Supply-pressure effect of an unbalanced regulator

I want to know how the delivery pressure of a single-stage, spring-loaded regulator changes as the cylinder behind it empties. I work first at fixed poppet lift, where a force balance settles the question, and then at fixed mass flow, where the lift has to change.

1. Geometry and premises

Three chambers lie along one axis: a vented spring housing at ambient pressure p_a, an outlet chamber at the delivery pressure p_out, and an inlet chamber at the supply pressure p_in > p_out. All pressures are absolute. A diaphragm separates the housing from the outlet chamber, and a circular seat separates the outlet chamber from the inlet chamber.

The poppet sits on the inlet side of the seat, so supply pressure pushes it shut. It is unbalanced: no second surface cancels this push. A stem of cross-section A_st passes through the seat and joins the poppet to the diaphragm. The lift x ≥ 0 is the distance of the poppet from the seat, and I count displacements and forces as positive in the opening direction.

My mechanical premises are these.

(P1) Poppet, stem and diaphragm centre move as one rigid body, slowly enough to be in equilibrium, without friction or weight.

(P2) The pressure in each chamber is uniform, and the gas acts on the moving parts through these pressures alone. The poppet feels p_in outside its sealing circle and p_out inside it. This circle has diameter d_s and defines the effective seat area A_s = πd_s²/4.

(P3) The diaphragm sweeps a volume A_d dx in a displacement dx, which defines its effective area A_d. Both effective areas are constant, and A_d > A_s > A_st.

(P4) The springs and the diaphragm are linearly elastic. The spring setting and p_a stay fixed.

(P5) The seat seals as soon as the poppet touches it.

2. The forces

To find the pressure force on the poppet, I take any surface bounded by a circle normal to the axis and close it with a flat disc. By the divergence theorem, the outward normal integrates to zero over the closed surface. A uniform pressure therefore exerts the same axial force on the original surface as on the disc: pressure times projected area.

The inlet side of the poppet is bounded by the sealing circle and receives −p_in A_s. Its outlet side has the same projected area less the stem, and receives +p_out(A_s − A_st).

For the diaphragm I use virtual work. By (P3), ambient pressure does work p_a A_d dx, so its force is +p_a A_d. On the outlet side the stem occupies part of the swept volume, and the force is −p_out(A_d − A_st).

The adjusting spring pushes toward opening and relaxes as the lift grows, giving F_r − k_r x. The poppet spring pushes toward closing and is compressed further, giving −(F_p + k_p x). The diaphragm, unstressed at zero lift, gives −k_d x. With the net preload F₀ = F_r − F_p and the total stiffness k = k_r + k_p + k_d > 0, the elastic force is F₀ − kx.

When I add these contributions, the two terms in A_st cancel. With the poppet off the seat, (P1) requires the sum to vanish:

F₀ − kx + p_a A_d − p_out(A_d − A_s) − p_in A_s = 0.  (1)

As a check on the signs, setting all three pressures equal makes the pressure terms cancel, as they must for a body surrounded by one uniform pressure.

3. The effect at fixed lift

I solve (1) for the delivery pressure:

p_out = P₀ − σ p_in − kx/(A_d − A_s),  (2)

where

P₀ = (F₀ + p_a A_d)/(A_d − A_s),  σ = A_s/(A_d − A_s).

By (P3) and (P4), P₀ and σ are constants. Differentiating at fixed x gives the supply-pressure effect:

(∂p_out/∂p_in)ₓ = −σ = −A_s/(A_d − A_s).  (3)

The slope is negative because A_d > A_s. Since (2) is linear in p_in, a fall in supply pressure from p₁ to p₂ at fixed lift raises the delivery pressure by

Δp_out = σ(p₁ − p₂).  (4)

The denominator follows from the two places where p_out acts. The fall in supply pressure removes a closing force A_s(p₁ − p₂). The rise in delivery pressure restores a closing force (A_d − A_st)Δp_out on the diaphragm, but adds an opening force (A_s − A_st)Δp_out on the poppet. The net area available for restoring the balance is A_d − A_s.

One case of fixed lift is shutoff. When the demand stops, gas enters the outlet chamber until the lift reaches zero. By (P5) and (2), this happens at the closing pressure

p_close = P₀ − σ p_in.  (5)

The closing pressures reached after successive draws thus follow (3). To keep the rise (4) within a tolerance δ, I need σ ≤ δ/(p₁ − p₂). Since A_d/A_s = 1 + 1/σ, this means

A_d/A_s ≥ 1 + (p₁ − p₂)/δ.  (6)

4. The lift needed for a fixed flow

To find x while gas is being drawn, I add three premises.

(P6) The gas is ideal, with molecular mass m, specific gas constant R_s = k_B/m (k_B is Boltzmann's constant) and constant heat-capacity ratio γ > 1. In the cylinder and the inlet chamber it is at rest at p_in and at a constant temperature T.

(P7) The gas expands steadily and isentropically to the narrowest section, the gap of area πd_s x between a flat poppet face and the seat. The mass flow is the ideal flow through this area times a constant discharge coefficient C.

(P8) A flow controller downstream holds the mass flow through the gap at a constant value ṁ.

Let r be the pressure in the gap divided by p_in. The isentropic relations give a density ρ = (p_in/(R_s T)) r^(1/γ) and a temperature T r^((γ−1)/γ) there. Conservation of enthalpy plus kinetic energy, with specific heat γR_s/(γ − 1), gives the speed u:

u² = [2γ/(γ − 1)] R_s T [1 − r^((γ−1)/γ)].

The mass flux is then

ρu = [p_in/√(R_s T)] √{[2γ/(γ − 1)] [r^(2/γ) − r^((γ+1)/γ)]}.  (7)

The last bracket vanishes at r = 0 and r = 1 and is positive between them. Its derivative is zero where r^((γ−1)/γ) = 2/(γ + 1), so the flux is greatest at

r_c = [2/(γ + 1)]^(γ/(γ−1)).

For p_out/p_in ≤ r_c the gap is choked and r stays at r_c. I restrict the rest of the derivation to this range. Inserting r_c in (7) gives

ρu = ψ p_in/√(R_s T),  ψ = √γ [2/(γ + 1)]^((γ+1)/(2(γ−1))).

Setting ṁ = Cπd_s x ρu and solving for the lift, I obtain

x = b/p_in,  b = ṁ√(R_s T)/(Cπd_s ψ).  (8)

The poppet therefore opens further as the supply pressure falls.

5. Delivery pressure while the cylinder empties

I insert (8) in (2) and define p_m = √(kb/A_s). The spring term becomes kb/[(A_d − A_s)p_in] = σp_m²/p_in, so that

p_out = P₀ − σ(p_in + p_m²/p_in),  (9)

dp_out/dp_in = −σ(1 − p_m²/p_in²)  at fixed ṁ.  (10)

The first term in (10) is the effect (3). The second is the loss of spring force as the lift grows, and its size relative to the first is (p_m/p_in)².

A rigid cylinder of volume V holds a mass p_in V/(R_s T). With the flow drawn from this mass, dp_in/dt = −ṁR_s T/V, which is negative. By the chain rule and (10), the delivery pressure rises with time while p_in > p_m and falls once p_in < p_m. Its maximum, at p_in = p_m, is

p_max = P₀ − 2σp_m.  (11)

Subtracting (9) at p₁ from (9) at p₂ gives the counterpart of (4):

Δp_out = σ(p₁ − p₂)[1 − p_m²/(p₁p₂)].  (12)

The bracket is less than 1, so condition (6) also keeps the rise at fixed flow within δ. Equations (1) to (6) rest on (P1) to (P5). Equations (8) to (12) need (P6) to (P8) and a choked gap as well.

6. Numerical illustration

I take a nitrogen trifluoride cylinder of volume 0.05 m³ at 300 K, feeding a remote plasma source with 0.5 g/s. The molecular mass is 71 amu and the ambient pressure is 100 kPa. The regulator is set, with gas flowing, to 300 kPa at p₁ = 10 MPa, and the cylinder is used down to p₂ = 1 MPa.

I treat the gas as ideal with an assumed γ = 1.2. For the regulator I assume a seat diameter of 2 mm, a stem diameter of 1 mm, an effective diaphragm diameter of 25 mm, k = 200 N/mm and C = 0.8. The results below belong to this model.

The areas are A_s = 3.14 mm² and A_d = 491 mm², so σ = 0.00644. At fixed lift the delivery pressure gains 6.44 kPa for each MPa lost in the cylinder.

The flow constants are ψ = 0.649 and b = 28.7 Pa·m, which give p_m = 1.35 MPa. The initial setting, inserted in (1), fixes F₀ = 129 N and hence P₀ = 365.6 kPa. Equations (8), (9) and (5) then give:

At p_in = 10 MPa: x = 2.87 μm, p_out = 300.0 kPa, p_close = 301.2 kPa.
At p_in = 5 MPa: x = 5.75 μm, p_out = 331.0 kPa, p_close = 333.4 kPa.
At p_in = 1.35 MPa: x = 21.3 μm, p_out = 348.2 kPa, p_close = 356.9 kPa.
At p_in = 1 MPa: x = 28.7 μm, p_out = 347.4 kPa, p_close = 359.1 kPa.

Over the whole run p_out/p_in stays below p_max/p₂ = 0.348, which is less than r_c = 0.564, so the gap is choked. Its largest area, 0.181 mm², is smaller than the 2.36 mm² passage around the stem, as (P7) requires.

As the cylinder empties, from right to left, the closing pressure climbs along a straight line, while the delivery pressure bends away from it as the lift grows and passes through a maximum of 348.2 kPa at p_m = 1.35 MPa. The curves are (5) and (9) for the regulator above, the latter at ṁ = 0.5 g/s, and I continue them a little below p₂, where the gap is still choked. The distance between them is the spring term kx/(A_d − A_s) of (2).

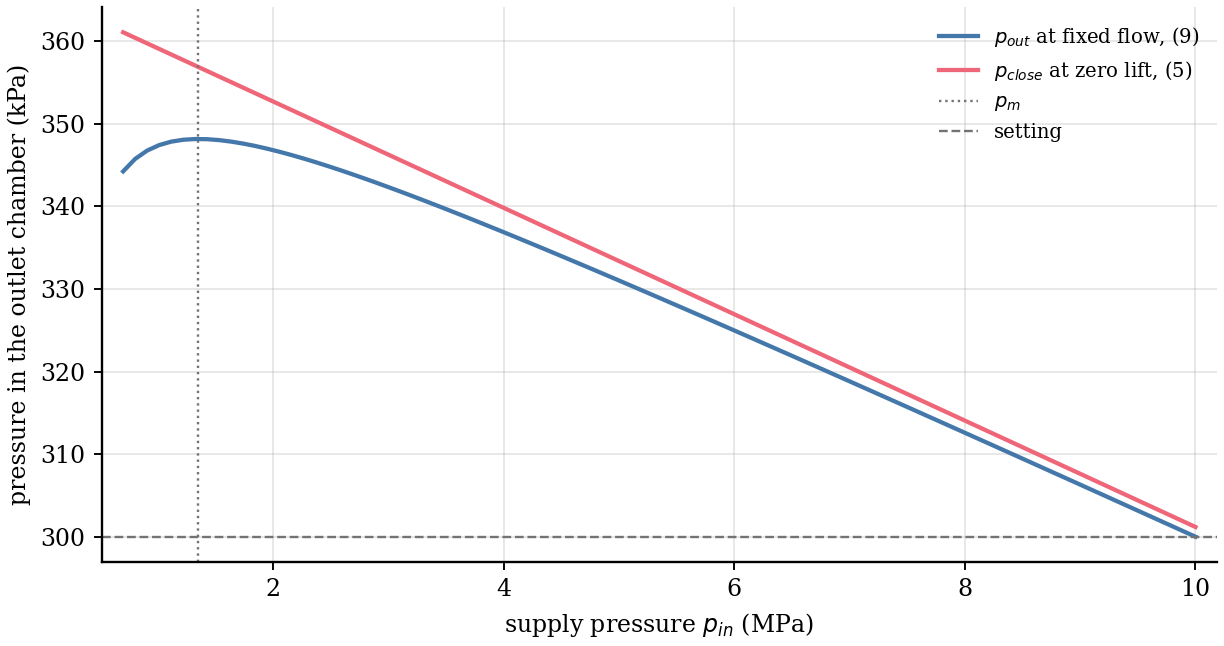

The cylinder reaches p₂ after a flow time V(p₁ − p₂)/(ṁR_s T) = 2.56 × 10⁴ s. By then the pressure delivered to the flow controller has passed its maximum and stands 47.4 kPa above the setting, by (12). The closing pressure has risen by the full fixed-lift amount (4), 58.0 kPa, which is 19.3 percent of the set absolute pressure. To hold both rises within δ = 20 kPa with the same seat, (6) calls for an effective diaphragm diameter of at least 42.5 mm.